# Injection crossover of iron-contaminated silicon lifetimes

## Statement

In boron-doped silicon, let each iron atom be either an interstitial, Fe$_i$, or a member of an iron–boron pair, FeB. Each state has one recombination level. Let $\tau_i(\Delta n)$ be the lifetime with all iron interstitial and $\tau_B(\Delta n)$ the lifetime with all iron paired, at the same total iron concentration $N$. The two curves cross at the excess carrier density

$$
\Delta n_x=\frac{(a'-a)\,p_0+b'n_1'}{a+b-a'-b'} .
\tag{1}
$$

Here $p_0$ is the equilibrium hole density, and

$$
a=\frac{1}{\sigma_n v_n},\qquad b=\frac{1}{\sigma_p v_p}
$$

belong to Fe$_i$. The cross sections $\sigma_n,\sigma_p$ describe capture of electrons and holes, and $v_n,v_p$ are the thermal velocities. Primed quantities belong to FeB. The density $n_1'$ is the electron density that would exist if the Fermi level lay at the FeB level.

The crossover does not depend on $N$. It lies at positive $\Delta n$ if and only if the numerator and the denominator of (1) are nonzero and have the same sign. If both are positive, Fe$_i$ gives the shorter lifetime below $\Delta n_x$ and FeB gives the shorter one above it.

**Premises.**

- The carriers are nondegenerate, and $\Delta n$ is uniform in the volume considered.
- The excess densities of electrons and holes are equal, so the change of charge stored in the levels is left out of the neutrality condition.
- The density $p_0$ is the same in both states of the iron.
- The level occupations are stationary, and the lifetime is $\tau=\Delta n/U$, with $U$ the net recombination rate per volume.
- Formula (1) sets to zero the equilibrium electron density $n_0$, the densities $n_1,p_1$ of the Fe$_i$ level and the density $p_1'$ of the FeB level. The full expression that retains them is given below as (5).

## The smallest model

Two levels and five processes suffice. The Fe$_i$ level captures electrons and holes and emits neither. The FeB level captures both and also emits electrons to the conduction band. The carrier densities are $n=\Delta n$ and $p=p_0+\Delta n$.

This model is a limit of the full kinetics that respects detailed balance. Detailed balance requires

$$
n_0p_0=n_1p_1=n_1'p_1'=n_i^2 ,
$$

with $n_i$ the intrinsic density. Let the band gap grow while the FeB level keeps its distance from the conduction band and the Fe$_i$ level moves away from both bands. Then $n_i$, $n_1$ and $p_1$ tend to zero at fixed $n_1'$ and $p_0$. Consequently $n_0=n_i^2/p_0$ and $p_1'=n_i^2/n_1'$ vanish too, and $n_1'$ alone survives.

## Proof

**Recombination rates.** Let $f$ be the fraction of FeB levels that hold an electron. An empty level captures an electron at the rate $n/a'$. A filled level emits its electron at the rate $n_1'/a'$ and captures a hole at the rate $p/b'$. The stationary occupation obeys

$$
\frac{n}{a'}(1-f)=\left(\frac{n_1'}{a'}+\frac{p}{b'}\right)f .
$$

Solving for $f$ and inserting it into the hole capture rate $U_B=Npf/b'$ gives

$$
U_B=\frac{N\,np}{a'p+b'(n+n_1')} .
$$

For Fe$_i$ the emission term is absent, so

$$
U_i=\frac{N\,np}{ap+bn} .
$$

**Lifetimes.** With $n=\Delta n$ and $p=p_0+\Delta n$, division of $\Delta n$ by these rates yields

$$
\tau_i=\frac{D_i}{N(p_0+\Delta n)},\qquad
\tau_B=\frac{D_B}{N(p_0+\Delta n)},
\tag{2}
$$

where

$$
D_i=a(p_0+\Delta n)+b\,\Delta n,\qquad
D_B=a'(p_0+\Delta n)+b'(n_1'+\Delta n).
$$

**Crossing.** The prefactor $1/[N(p_0+\Delta n)]$ is common to both lifetimes. They are therefore equal exactly when $D_i=D_B$. Collecting the terms in $\Delta n$ gives

$$
(a+b-a'-b')\,\Delta n=(a'-a)p_0+b'n_1' ,
$$

which is (1) when the coefficient on the left is nonzero. The condition is linear, so there is at most one crossing unless the curves coincide. Moreover,

$$
D_B-D_i=(a+b-a'-b')(\Delta n_x-\Delta n).
$$

For a positive coefficient, $\tau_i<\tau_B$ below the crossing and $\tau_i>\tau_B$ above it. This completes the proof.

## The crossover from the four limiting lifetimes

Let a superscript 0 denote the limit $\Delta n\to0$ and a superscript $\infty$ the limit $\Delta n\to\infty$. From (2),

$$
\tau_i^0=\frac aN,\quad
\tau_i^\infty=\frac{a+b}{N},\quad
\tau_B^0=\frac{a'+b'n_1'/p_0}{N},\quad
\tau_B^\infty=\frac{a'+b'}{N}.
$$

Each curve is a weighted mean of its own two limits:

$$
\tau(\Delta n)=\frac{p_0\,\tau^0+\Delta n\,\tau^\infty}{p_0+\Delta n}.
$$

Equating the two means gives

$$
\frac{\Delta n_x}{p_0}=\frac{\tau_B^0-\tau_i^0}{\tau_i^\infty-\tau_B^\infty}.
\tag{3}
$$

Thus a crossing at positive injection requires the order of the two lifetimes to reverse between the limits. Inserting (3) into either mean gives the common lifetime

$$
\tau_x=\frac{\tau_i^\infty\tau_B^0-\tau_i^0\tau_B^\infty}
{\tau_B^0-\tau_i^0+\tau_i^\infty-\tau_B^\infty}.
\tag{4}
$$

All four limits scale as $1/N$. The ratio (3) is therefore independent of the iron concentration, while $\tau_x$ is inversely proportional to it.

## Numbers for boron-doped multicrystalline silicon

Take a boron concentration of 3 × 10¹⁶ cm⁻³ at 300 K, fully ionised and uncompensated, so that $p_0$ equals this concentration. The iron concentration is assumed to be 10¹¹ cm⁻³. The assumed thermal velocities are 2 × 10⁷ cm/s for electrons and 1.5 × 10⁷ cm/s for holes. The assumed effective densities of states are $N_c=$ 3 × 10¹⁹ cm⁻³ and $N_v=$ 3 × 10¹⁹ cm⁻³. The level parameters in the following table are assumed as well.

| Assumed parameter | Fe$_i$ | FeB |
|---|---:|---:|
| Electron capture cross section (cm²) | 5 × 10⁻¹⁴ | 3 × 10⁻¹⁴ |
| Hole capture cross section (cm²) | 7 × 10⁻¹⁷ | 2 × 10⁻¹⁵ |
| Level position | 0.38 eV above the valence band | 0.23 eV below the conduction band |

The cross sections and velocities give these coefficients:

| Coefficient | Value (s cm⁻³) |
|---|---:|
| $a$ | 1.00 × 10⁶ |
| $b$ | 9.52 × 10⁸ |
| $a'$ | 1.67 × 10⁶ |
| $b'$ | 3.33 × 10⁷ |

With the level degeneracy factors set to one,

$$
n_1'=N_c\exp\left(-\frac{E_c-E_B}{k_BT}\right),
$$

where $E_c$ is the conduction band edge and $E_B$ the FeB level. This gives $n_1'=$ 4.10 × 10¹⁵ cm⁻³. Formula (1) then yields

$\Delta n_x=$ 1.71 × 10¹⁴ cm⁻³.

The lifetime at the crossing, from (4), is 63.9 µs. The lifetimes on both sides follow from (2):

| $\Delta n$ (cm⁻³) | $\tau_i$ (µs) | $\tau_B$ (µs) |
|---:|---:|---:|
| 10¹³ | 13.2 | 62.4 |
| 10¹⁴ | 41.6 | 63.2 |
| 1.71 × 10¹⁴ | 63.9 | 63.9 |
| 10¹⁵ | 317 | 71.6 |
| 10¹⁶ | 2390 | 134 |

The emission term $b'n_1'$ supplies 87.2 % of the numerator of (1). Setting $n_1'$ to zero would move the crossing to 2.18 × 10¹³ cm⁻³. The electron density $n_1'$ of the FeB level must therefore be retained in this model.

How does electron emission from the FeB level move the crossing of the two lifetimes? The plot shows $\tau_i$ and $\tau_B$ from (2) against $\Delta n$, with $\tau_B$ also drawn for $n_1'=0$, at $T=$ 300 K, $p_0=$ 3 × 10¹⁶ cm⁻³ and $N=$ 10¹¹ cm⁻³. Emission raises $\tau_B$ most strongly at low injection, so the rising curve of $\tau_i$ meets it at a higher $\Delta n$ than it would without emission.

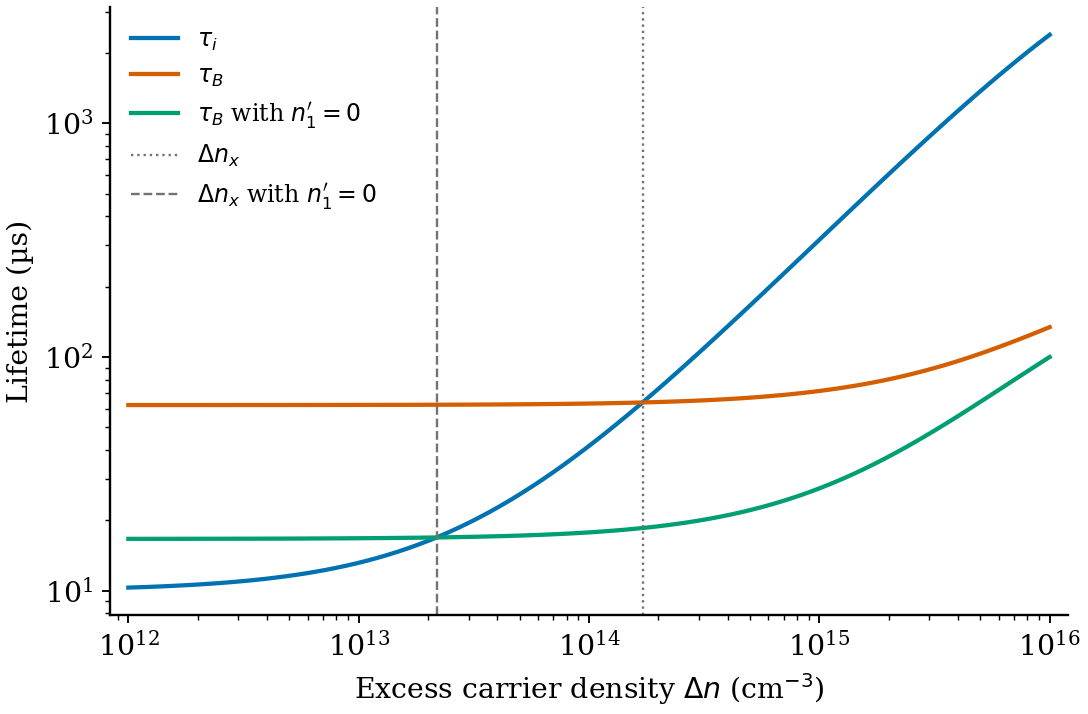

Each iron atom can change its stored charge by at most one elementary charge. The resulting difference between the excess electron and hole densities is thus at most $N$, which is 0.0586 % of $\Delta n_x$.

## Comparison with the general statement

The Shockley–Read–Hall law for one level, with all emission processes included, gives for Fe$_i$

$$
\tau_i=\frac{a(p_0+p_1+\Delta n)+b(n_0+n_1+\Delta n)}
{N(n_0+p_0+\Delta n)} .
$$

The expression for FeB has primes on $a$, $b$, $n_1$ and $p_1$. The denominators are again equal, and equating the numerators gives

$$
\Delta n_x^{\rm full}=
\frac{a'(p_0+p_1')+b'(n_0+n_1')-a(p_0+p_1)-b(n_0+n_1)}
{a+b-a'-b'} .
\tag{5}
$$

This full crossover is also independent of $N$. Neglecting the small level densities simplifies the formula; it is not needed for the independence. In the limit defined for the smallest model, (5) becomes (1).

For the numerical comparison, the silicon band gap is $E_g=$ 1.12 eV at 300 K (compiled value, Dahvyd Wing 2021). With $E_i$ the Fe$_i$ level and $E_v$ the valence band edge, the remaining densities follow from

$$
n_i^2=N_cN_v e^{-E_g/k_BT},\qquad
p_1=N_v e^{-(E_i-E_v)/k_BT},
$$

and from detailed balance:

| Density | Value (cm⁻³) |
|---|---:|
| $n_0$ | 4590 |
| $n_1$ | 1.11 × 10⁷ |
| $p_1$ | 1.24 × 10¹³ |
| $p_1'$ | 3.36 × 10⁴ |

Formula (5) gives a crossover below that of (1), by the relative amount 7.91 × 10⁻⁵. The two-level model with five processes therefore reproduces the full crossover of this parameter set to better than one part in a thousand.

## Partial pairing and other recombination

Let a fraction $y$ of the iron be paired, and let grain boundaries and other defects contribute a recombination rate $\Delta n/\tau_r(\Delta n)$ per volume that does not depend on $y$. Independent rates add, so

$$
\frac1\tau=\frac{1}{\tau_r}+\frac{1-y}{\tau_i}+\frac{y}{\tau_B}.
$$

At $\Delta n_x$ the iron contribution is $1/\tau_x$ for every $y$. Hence curves for different degrees of pairing all pass through the same point. The background changes the lifetime at this point to $(1/\tau_x+1/\tau_r)^{-1}$ and leaves its injection density unchanged.

Let all the iron be paired at first and all pairs then be dissociated, with lifetimes $\tau_{\rm before}$ and $\tau_{\rm after}$ taken at the same $\Delta n$. The background cancels in the difference of the inverse lifetimes. Away from the crossing, the iron concentration is

$$
N=\frac{D_iD_B}{(p_0+\Delta n)(D_B-D_i)}
\left(\frac1{\tau_{\rm after}}-\frac1{\tau_{\rm before}}\right).
$$

At $\Delta n_x$, both the difference in brackets and $D_B-D_i$ vanish. A pair of lifetimes taken at that injection therefore does not determine the iron concentration.